# Falk's 2-4-6 model: margin comments on the four temperatures

**On the claim.** Let $e$ be a shear strain, $\sigma$ its conjugate stress and $T$ the temperature. The free energy per reference volume is taken as

$$F(e,T)=\tfrac12 a(T-T_0)e^2-\tfrac14 b e^4+\tfrac16 c e^6,\qquad a,b,c>0 .$$

A term $F_0(T)$ independent of $e$ is left out, since it cancels in every comparison at fixed $T$. The state $e=0$ is called austenite; a stress-free minimum at $e\neq0$ is called martensite. The claim has four parts:

- austenite is a local minimum for $T>T_0$;
- austenite and martensite have equal energy at $T_{\rm eq}=T_0+\dfrac{3b^2}{16ac}$;
- stress-free martensite exists for $T<T_{\rm end}=T_0+\dfrac{b^2}{4ac}$;
- the stress-strain loop closes at $T_c=T_0+\dfrac{9b^2}{20ac}$, where $e_c^2=\dfrac{3b}{10c}$ and $\sigma_c=\dfrac{6}{25}\dfrac{b^2}{c}e_c$.

**On "a shear strain".** The crystal is cubic with point group $m\bar3m$ in the austenite. It deforms homogeneously by simple shear on a $\{110\}$ plane. With unit normal $\mathbf n=(1,1,0)/\sqrt2$ and shear direction $\mathbf m=(1,-1,0)/\sqrt2$, the deformation gradient is $\mathbf 1+e\,\mathbf m\mathbf n^{\mathsf T}$. Here $e$ is the engineering shear, and $\sigma$ is the matching component of nominal stress, so the work per reference volume is $\sigma\,de$. All other deformations are held at zero by premise.

**On "even powers".** The twofold rotation about $\mathbf n$, $Q=2\mathbf n\mathbf n^{\mathsf T}-\mathbf 1$, belongs to $m\bar3m$. It keeps $\mathbf n$ and reverses $\mathbf m$, so

$$Q(\mathbf 1+e\,\mathbf m\mathbf n^{\mathsf T})Q^{\mathsf T}=\mathbf 1-e\,\mathbf m\mathbf n^{\mathsf T}.$$

The shears $e$ and $-e$ therefore have equal energy, and odd powers vanish. Stopping at the sixth power and letting temperature enter through the quadratic coefficient alone are premises of the model.

**On the meaning of $a(T-T_0)$.** For small $e$ the symmetric strain is $\tfrac e2(\mathbf m\mathbf n^{\mathsf T}+\mathbf n\mathbf m^{\mathsf T})=\operatorname{diag}(\tfrac e2,-\tfrac e2,0)$. The cubic elastic energy of this strain is

$$\tfrac12C_{11}\left(\tfrac{e^2}{4}+\tfrac{e^2}{4}\right)-C_{12}\tfrac{e^2}{4}=\tfrac12\,\frac{C_{11}-C_{12}}2\,e^2 .$$

Comparison with $F$ gives $a(T-T_0)=(C_{11}-C_{12})/2$, with isothermal constants of the austenite. This modulus falls to zero at $T_0$.

**On removing the constants.** Put

$$e=\sqrt{\frac bc}\,y,\quad T-T_0=\frac{b^2}{ac}\,t,\quad F=\frac{b^3}{c^2}\,f,\quad \sigma=\frac{b^{5/2}}{c^{3/2}}\,s .$$

Each term of $F$ then carries the same factor $b^3/c^2$, and

$$f=\tfrac12ty^2-\tfrac14y^4+\tfrac16y^6,\qquad s=\frac{\partial f}{\partial y}=ty-y^3+y^5 .$$

The whole problem now depends on the single parameter $t$. Below, $u=y^2$.

**On "austenite is a local minimum".** At $y=0$ the slope of $f$ vanishes and the curvature is $t$. Hence $y=0$ is a minimum for $t>0$ and a maximum for $t<0$. At $t=0$ the leading term is $-y^4/4$, so it is again a maximum. The limit of austenite is $T=T_0$.

**On "stress-free martensite exists".** For $y\ne0$, zero stress requires $t-u+u^2=0$, so

$$u_\pm=\tfrac12\left(1\pm\sqrt{1-4t}\right).$$

To classify these points, insert $t=u-u^2$ into the curvature:

$$\frac{\partial^2f}{\partial y^2}=t-3u+5u^2=2u(2u-1).$$

For $t<\tfrac14$ the root $u_+>\tfrac12$ is a minimum. For $0<t<\tfrac14$ the root $u_-$ lies between 0 and $\tfrac12$ and is a maximum: it is the barrier between the phases. At $t=\tfrac14$ the two merge, and $s=y(u-\tfrac12)^2$ does not change sign at the merged point, which is therefore an inflection of $f$ and no minimum. For $t>\tfrac14$ the quadratic has no real root. Martensite thus ends at $t=\tfrac14$, which gives $T_{\rm end}$, and its strain there tends to $e^2=b/(2c)$.

**On "equal energy".** Equal energy is a separate condition from zero stress, and both must hold. Inserting $t=u-u^2$ into $f$ gives the energy at a stress-free point relative to austenite:

$$f=\tfrac12u(u-u^2)-\tfrac14u^2+\tfrac16u^3=\tfrac1{12}u^2(3-4u).$$

It vanishes for $u=\tfrac34$, which exceeds $\tfrac12$ and so belongs to the minimum $u_+$. Then $t=\tfrac34-\tfrac9{16}=\tfrac3{16}$, which gives $T_{\rm eq}$ and $e_{\rm eq}^2=3b/(4c)$. Since $u_+$ falls as $t$ rises, martensite has the lower energy below $T_{\rm eq}$ and the higher energy above it.

**On "first order".** The strain jumps at $T_{\rm eq}$, and so does the entropy. The strain-dependent entropy per volume is $-(\partial F/\partial T)_e=-\tfrac12ae^2$. Passing from martensite to austenite at $T_{\rm eq}$ therefore raises the entropy by $\tfrac12ae_{\rm eq}^2$ and absorbs the heat

$$L=T_{\rm eq}\,\frac{3ab}{8c}.$$

**On what happens under load.** At fixed $\sigma$ the equilibrium states are the minima of $G=F-\sigma e$. They satisfy $\sigma=\partial F/\partial e$ and, where the curvature is nonzero, $\partial\sigma/\partial e>0$. The path is fixed by one more premise: the crystal stays in its minimum of $G$ until that minimum disappears, and then moves to the remaining one. Temperature is held constant.

**On the turning points.** The slope of the stress curve is

$$\frac{\partial s}{\partial y}=t-3u+5u^2=5\left(u-\tfrac3{10}\right)^2+t-\tfrac9{20}.$$

For $0<t<\tfrac9{20}$ it vanishes at two positive values,

$$u_{1,2}=\tfrac3{10}\mp w,\qquad w=\tfrac1{10}\sqrt{9-20t}.$$

The stress rises up to $y_1=\sqrt{u_1}$, falls between $y_1$ and $y_2=\sqrt{u_2}$, and rises again beyond $y_2$. The falling part holds maxima of $G$. Using $t=3u-5u^2$, the stress at either turning point is

$$s_i=y_i(t-u_i+u_i^2)=2u_i^{3/2}(1-2u_i).$$

**On "superelastic".** A loop is superelastic if unloading to $\sigma=0$ restores $e=0$. This requires the martensitic branch to end at positive stress, $s_2>0$, hence $u_2<\tfrac12$. As $u_2$ falls with rising $t$ and equals $\tfrac12$ at $t=\tfrac14$, the condition is $t>\tfrac14$. The window is therefore

$$T_{\rm end}<T<T_c .$$

The lower limit is $T_{\rm end}$ and not $T_{\rm eq}$. Between these two temperatures austenite has the lower energy, yet a crystal already in the martensite minimum stays there when the load is removed.

**On where the jumps land.** For $t>\tfrac14$, $t-u+u^2>0$, so $s$ has the sign of $y$ and a positive stress admits positive strains alone. Just above $s_1$, one solution remains, on the rising branch $y>y_2$. Just below $s_2$, one solution remains, on the branch $y<y_1$, and it goes to $y=0$ as $s\to0$. Both jumps thus have a unique target. Negative stress gives the mirror-image loop.

**On "the loop closes".** As $t\to\tfrac9{20}$, $w\to0$ and the turning points merge at $u=\tfrac3{10}$. For $t>\tfrac9{20}$ the slope is positive everywhere, so each stress has one strain and no jump occurs. At $t=\tfrac9{20}$ the common stress is

$$s_c=y_c\left(\tfrac9{20}-\tfrac3{10}+\tfrac9{100}\right)=\tfrac6{25}\,y_c,\qquad y_c=\sqrt{\tfrac3{10}} .$$

Restoring the constants gives $T_c$, $e_c$ and $\sigma_c$ as claimed.

**On how it closes.** Write $g(u)=2u^{3/2}(1-2u)$, so that $s_i=g(u_i)$. Its derivative is $g'(u)=-10\sqrt u\,(u-\tfrac3{10})$. Therefore

$$s_1-s_2=\int_{-w}^{w}10\,v\sqrt{\tfrac3{10}+v}\;dv .$$

Expand the root to first order in $v$. The constant part integrates to zero by oddness, and the linear part $v/(2\sqrt{3/10})$ leaves $(10/3)^{3/2}w^3$ to leading order. With $w^2=(\tfrac9{20}-t)/5$ this becomes $[\tfrac23(\tfrac9{20}-t)]^{3/2}$. In the original variables,

$$\sigma_1-\sigma_2\simeq\frac1{\sqrt b}\left[\frac{2a}{3}(T_c-T)\right]^{3/2}\qquad(T\to T_c^-).$$

The height of the loop vanishes with the power $\tfrac32$ of the distance from $T_c$.

**On numbers: a model crystal for Au-Cu-Zn $\{110\}$ shear.** The assumed parameters are $a=$ 50 MPa/K, $b=$ 600 GPa, $c=$ 40000 GPa and $T_0=$ 200 K. The results belong to this model and are not measured properties of an alloy. The temperature scale is $b^2/(ac)=$ 180 K, and the strains follow from the formulas above.

| Event | $T$ (K) | Magnitude of nonzero strain |
|---|---|---|
| Equal energy | 233.8 | 0.106 |
| End of stress-free martensite | 245.0 | 0.0866 |
| Closing of the loop | 281.0 | 0.0671 |

The critical stress is $\sigma_c=$ 145 MPa, and the heat absorbed at $T_{\rm eq}$ is $L=$ 65.7 J/cm³.

Now load the crystal at 255 K, which lies inside the superelastic window. Here $t=$ 0.306. Austenite loses stability at $\sigma_1=$ 76.5 MPa, and the strain jumps from 0.0442 to 0.100. On unloading, martensite loses stability at $\sigma_2=$ 42.7 MPa, and the strain jumps from 0.0840 to 0.0165. It then returns to zero with the load. The loop has a height of 33.8 MPa.

At $T_{\rm end}$ the stress curve dips just to zero, at 255 K its minimum lies at positive stress, and at $T_c$ the falling part has gone. The curves show $\sigma=\partial F/\partial e$ against $e$ at these three temperatures, with $a$, $b$, $c$ and $T_0$ held at the values of the model crystal. The horizontal lines mark $\sigma_1$ and $\sigma_2$ at 255 K, the stresses at which the strain jumps on loading and unloading.

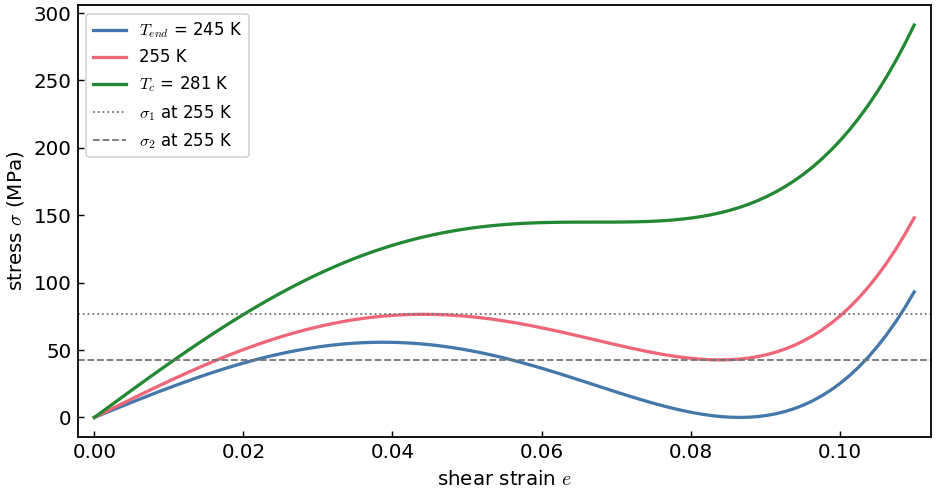

